# Clamped nuclei in the Drachman identities: the first correction for H₂

## The identities

Atomic units are used. Electrons 1, 2 and protons A, B of mass $M$ interact through the Coulomb potential $V$, which includes the proton repulsion $1/R$. A contact density $\langle\delta(\mathbf r_{bc})\rangle$ refers to one pair of particles $b,c$.

Write $H=-\tfrac12L+V$ with $L=\sum_a m_a^{-1}\nabla_a^2$. Let $\Psi$ be a real, normalized, exponentially decaying eigenfunction with energy $E$, continuous and with bounded gradient. If all particles move, the total momentum is zero and integrals run over relative coordinates. The Schrödinger equation gives

$$L\Psi^2=4(V-E)\Psi^2+2\sum_a m_a^{-1}|\nabla_a\Psi|^2 .$$

For $g=1/r_{bc}$, Poisson's equation gives

$$Lg=-4\pi\kappa\,\delta(\mathbf r_{bc}),\qquad \kappa=m_b^{-1}+m_c^{-1}.$$

Multiply the first relation by $g$ and move $L$ onto $g$ by two partial integrations:

$$4\pi\kappa\langle\delta(\mathbf r_{bc})\rangle=4\langle(E-V)g\rangle-2\sum_a m_a^{-1}\int g\,|\nabla_a\Psi|^2 .\tag{1}$$

Now clamp the nuclei: set $1/M=0$ and fix $R$. Then $\Psi$ becomes the electronic eigenfunction $\psi(\mathbf r;R)$ and $E$ becomes the potential curve $U(R)$. The factor $\kappa$ becomes the number $n$ of electrons in the pair, 1 or 2. The Drachman identities follow, with $i$ running over the electrons:

$$\begin{aligned}4\pi\langle\delta(\mathbf r_{1A})\rangle&=4\Big\langle\frac{U-V}{r_{1A}}\Big\rangle-2\sum_i\Big\langle\nabla_i\psi\Big|\frac1{r_{1A}}\Big|\nabla_i\psi\Big\rangle,\\ 4\pi\langle\delta(\mathbf r_{12})\rangle&=2\Big\langle\frac{U-V}{r_{12}}\Big\rangle-\sum_i\Big\langle\nabla_i\psi\Big|\frac1{r_{12}}\Big|\nabla_i\psi\Big\rangle.\end{aligned}\tag{2}$$

## Where clamping enters

Clamping was used in three places.

1. **The factor $\kappa$.** With moving protons it is $1+1/M$ for the pair 1A. It stays 2 for the electron pair.
2. **The gradient sum.** With moving protons the right side of (1) contains a further term $-N$, where
$$N=\frac2M\int g\,\big(|\nabla_A\Psi|^2+|\nabla_B\Psi|^2\big).$$
3. **The state.** With moving protons $E$ includes the zero-point energy, and $R$ is distributed about the minimum $R_e$ of $U$.

## Releasing the nuclei

Two premises order these effects in the reduced mass $\mu=M/2$.

First, the state is the rotationless vibrational ground state on the nondegenerate electronic ground state, taken in Born–Oppenheimer product form:

$$\Psi=\frac{\psi(\mathbf r;R)\,\chi(R)}{\sqrt{4\pi}\,R},\qquad -\frac{\chi''}{2\mu}+U\chi=E\chi .\tag{3}$$

Second, $U$ and the electronic averages are smooth near $R_e$ and are expanded in $x=R-R_e$ for large $\mu$, with $k=U''(R_e)>0$ and $\omega=\sqrt{k/\mu}$.

Primes denote $d/dR$, and a bar denotes an average with weight $\chi^2$. Define the clamped averages

$$\rho(R)=\langle\psi|\delta(\mathbf r_{bc})|\psi\rangle,\qquad G(R)=\langle\psi|g|\psi\rangle .$$

**Moments.** With $x=\mu^{-1/4}y$, the vibrational Hamiltonian measured from $U(R_e)$ is

$$\mu^{-1/2}\Big[-\tfrac12\partial_y^2+\tfrac12ky^2+\tfrac16\mu^{-1/4}U'''y^3+\dots\Big].$$

Even moments start at their harmonic values. By parity, odd moments need one factor of the cubic term. Hence $\overline{x}$ and $\overline{x^2}$ are of order $\mu^{-1/2}$, and higher moments are $O(\mu^{-1})$. The mean force vanishes in a stationary state, so $k\overline{x}+\tfrac12U'''\overline{x^2}=0$ at leading order. Thus

$$\overline{x^2}=\frac1{2\mu\omega},\qquad \overline{x}=-\frac{U'''}{2k}\,\overline{x^2}.\tag{4}$$

**Nuclear gradient term.** Acting on $\chi$, the gradients $\nabla_A$ and $\nabla_B$ each give a vector of length $|\chi'|$. The remaining terms of $N$ contain $\chi^2$ or $\chi\chi'=\tfrac12(\chi^2)'$. After a partial integration each of these is $1/\mu$ times the average of a smooth function. Therefore

$$N=\frac2\mu\int G\,\chi'^2\,dR+O(\mu^{-1})=\omega\,G(R_e)+O(\mu^{-1}).\tag{5}$$

The last step uses the harmonic kinetic energy $\int\chi'^2dR/(2\mu)=\omega/4$. So $N$ is of order $\mu^{-1/2}$, whereas $\kappa-n$ is $O(\mu^{-1})$.

**Energy term.** Split $E-V=(U-V)+(E-U)$ in (1). By (2), applied at each $R$, the part $U-V$ and the electronic gradients together give $4\pi n\,\overline\rho$. For the other part, use (3) and integrate by parts:

$$W=4\int(E-U)\,G\chi^2\,dR=\frac2\mu\int G\,\chi'^2\,dR-\frac1\mu\,\overline{G''}.\tag{6}$$

**Cancellation.** The right side of (1) is $4\pi n\,\overline\rho+W-N$. By (5) and (6), $W-N=O(\mu^{-1})$. Through order $\mu^{-1/2}$ the identity therefore returns $\overline\rho$, the vibrational average of the clamped density.

**First correction.** Expand $\rho$ to second order in $x$ and insert (4):

$$\boxed{\;\Delta\rho=\overline\rho-\rho(R_e)=\rho'\,\overline{x}+\tfrac12\rho''\,\overline{x^2}=\frac1{4\mu\omega}\Big(\rho''-\frac{U'''}{k}\,\rho'\Big)\;}\tag{7}$$

This holds through order $\mu^{-1/2}$, with all derivatives taken at $R_e$. The term in $\rho'$ comes from the mean stretch of the bond, the term in $\rho''$ from the width of the distribution. Since $\mu\omega=\sqrt{k\mu}$, the correction scales as $M^{-1/2}$.

The cancellation requires $N$. If the clamped formulas (2) are evaluated with the moving-nuclei $\Psi$ and with $E$ in place of $U$, then $W$ is left uncompensated. The density comes out too large by

$$\varepsilon=\frac{\omega\,G(R_e)}{4\pi n},\tag{8}$$

which is of the same order in $\mu$ as (7).

## Size in a model of H₂

Equations (7) and (8) need the curves $U$, $\rho$ and $G$. As an assumed model, take them to be the expectation values in the scaled Heitler–London function

$$\psi=\frac{\phi_A(1)\phi_B(2)+\phi_B(1)\phi_A(2)}{\sqrt{2(1+S^2)}},\qquad \phi_A=\sqrt{\zeta^3/\pi}\;e^{-\zeta r_A},$$

with $\zeta$ minimizing the energy at each $R$. The numbers below are this model's.

Put $w=\zeta R$. The overlap is $S(w)=e^{-w}(1+w+w^2/3)$; write $\tilde S=S(-w)$. After division by $\zeta$, the attraction integrals $\langle\phi_A|r_B^{-1}|\phi_A\rangle$ and $\langle\phi_A|r_A^{-1}|\phi_B\rangle$ are

$$J=\frac1w-e^{-2w}\Big(1+\frac1w\Big),\qquad K=e^{-w}(1+w).$$

The two-electron Coulomb and exchange integrals, also divided by $\zeta$, are

$$C=\frac1w-e^{-2w}\Big(\frac1w+\frac{11}8+\frac{3w}4+\frac{w^2}6\Big),$$

$$\begin{aligned}X={}&\frac{e^{-2w}}5\Big(\frac{25}8-\frac{23w}4-3w^2-\frac{w^3}3\Big)\\&+\frac6{5w}\Big[S^2(\gamma+\ln w)+\tilde S^2\,\mathrm{Ei}(-4w)-2S\tilde S\,\mathrm{Ei}(-2w)\Big].\end{aligned}$$

Here $\gamma$ is Euler's constant and Ei the exponential integral. The averages are

$$G_{1A}=\zeta\,\frac{1+J+2SK}{2(1+S^2)},\qquad G_{12}=\zeta\,\frac{C+X}{1+S^2},$$

$$\rho_{1A}=\frac{\zeta^3}{\pi}\,\frac{1+e^{-2w}+2Se^{-w}}{2(1+S^2)},\qquad \rho_{12}=\frac{\zeta^3\,S(2w)}{4\pi(1+S^2)}.$$

The energy is $U=\zeta^2t(w)+\zeta v(w)$, with

$$t=\frac{1+2SK-S^2}{1+S^2},\qquad v=\frac{G_{12}-4G_{1A}}{\zeta}+\frac1w .$$

Let a subscript $w$ denote $d/dw$. Minimizing at fixed $R$ gives all curves in terms of the parameter $w$:

$$\zeta=-\frac{v+wv_w}{2t+wt_w},\qquad R=\frac w\zeta,\qquad U'=\zeta^3t_w+\zeta^2v_w .$$

The condition $U'=0$ gives $R_e$ = 1.414 bohr, $\zeta$ = 1.166 and $U$ = −1.1391 hartree. Numerical differentiation along the curve gives $k$ = 0.337 hartree/bohr² and $U'''$ = −1.21 hartree/bohr³.

With the proton mass $M$ = 1836.2, the vibrational quantum is $\omega$ = 0.0192 hartree. Equation (4) gives $\overline{x}$ = 0.0511 bohr and $\overline{x^2}$ = 0.0284 bohr².

| Quantity at $R_e$ | Pair 1A ($n=1$) | Pair 12 ($n=2$) |
|---|---|---|
| $\rho$ (bohr⁻³) | 0.224 | 0.0252 |
| $\rho'/\rho$ (bohr⁻¹) | −0.680 | −1.39 |
| $\rho''/\rho$ (bohr⁻²) | 1.17 | 2.28 |
| $G$ (bohr⁻¹) | 0.891 | 0.581 |
| Stretch term $\rho'\overline{x}/\rho$ (%) | -3.47 | -7.08 |
| Width term $\rho''\overline{x^2}/(2\rho)$ (%) | 1.66 | 3.24 |
| **Correction $\Delta\rho/\rho$, eq. (7) (%)** | **-1.81** | **-3.84** |
| Error $\varepsilon/\rho$ from omitting $N$, eq. (8) (%) | 0.61 | 1.76 |

For both pairs the negative stretch term outweighs the positive width term. Releasing the nuclei lowers the model's electron–proton contact density by 1.8 % and its electron–electron contact density by 3.8 %. Each shift is more than ten times the relative change of $\kappa$ for the pair 1A, which is $1/M$ = 0.054 %.

The plot below shows the model's $\rho(R)/\rho(R_e)$ for both pairs, to second order in $x$ as used in (7), with the vibrational weight drawn as a Gaussian of arbitrary height, mean $R_e+\overline{x}$ = 1.465 bohr and standard deviation 0.169 bohr. Both densities fall with $R$, so the outward shift of the weight lowers their averages, and their upward curvature restores only part of the loss. The curve for the pair 12 is about twice as steep at $R_e$, in line with its larger correction.

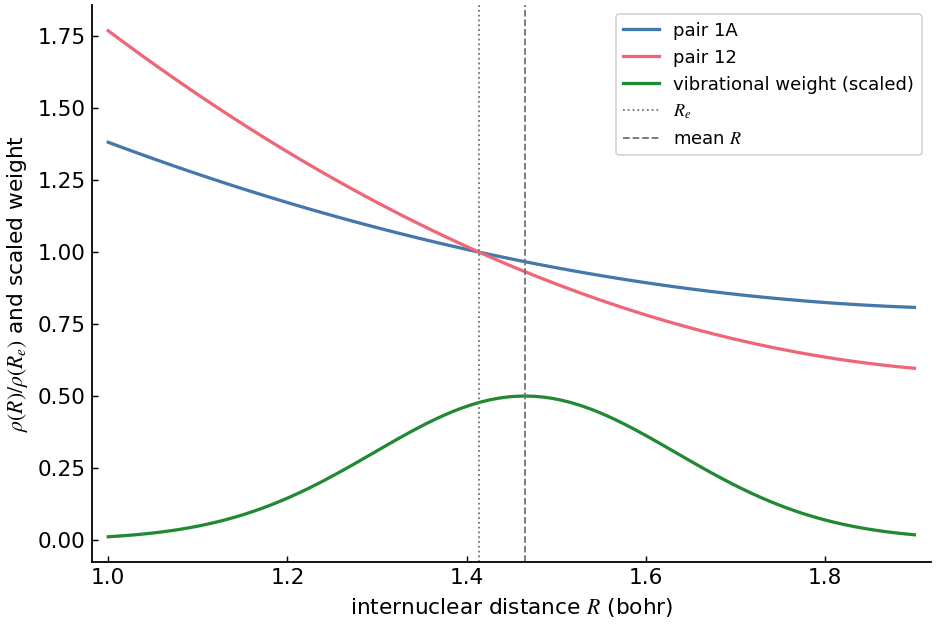

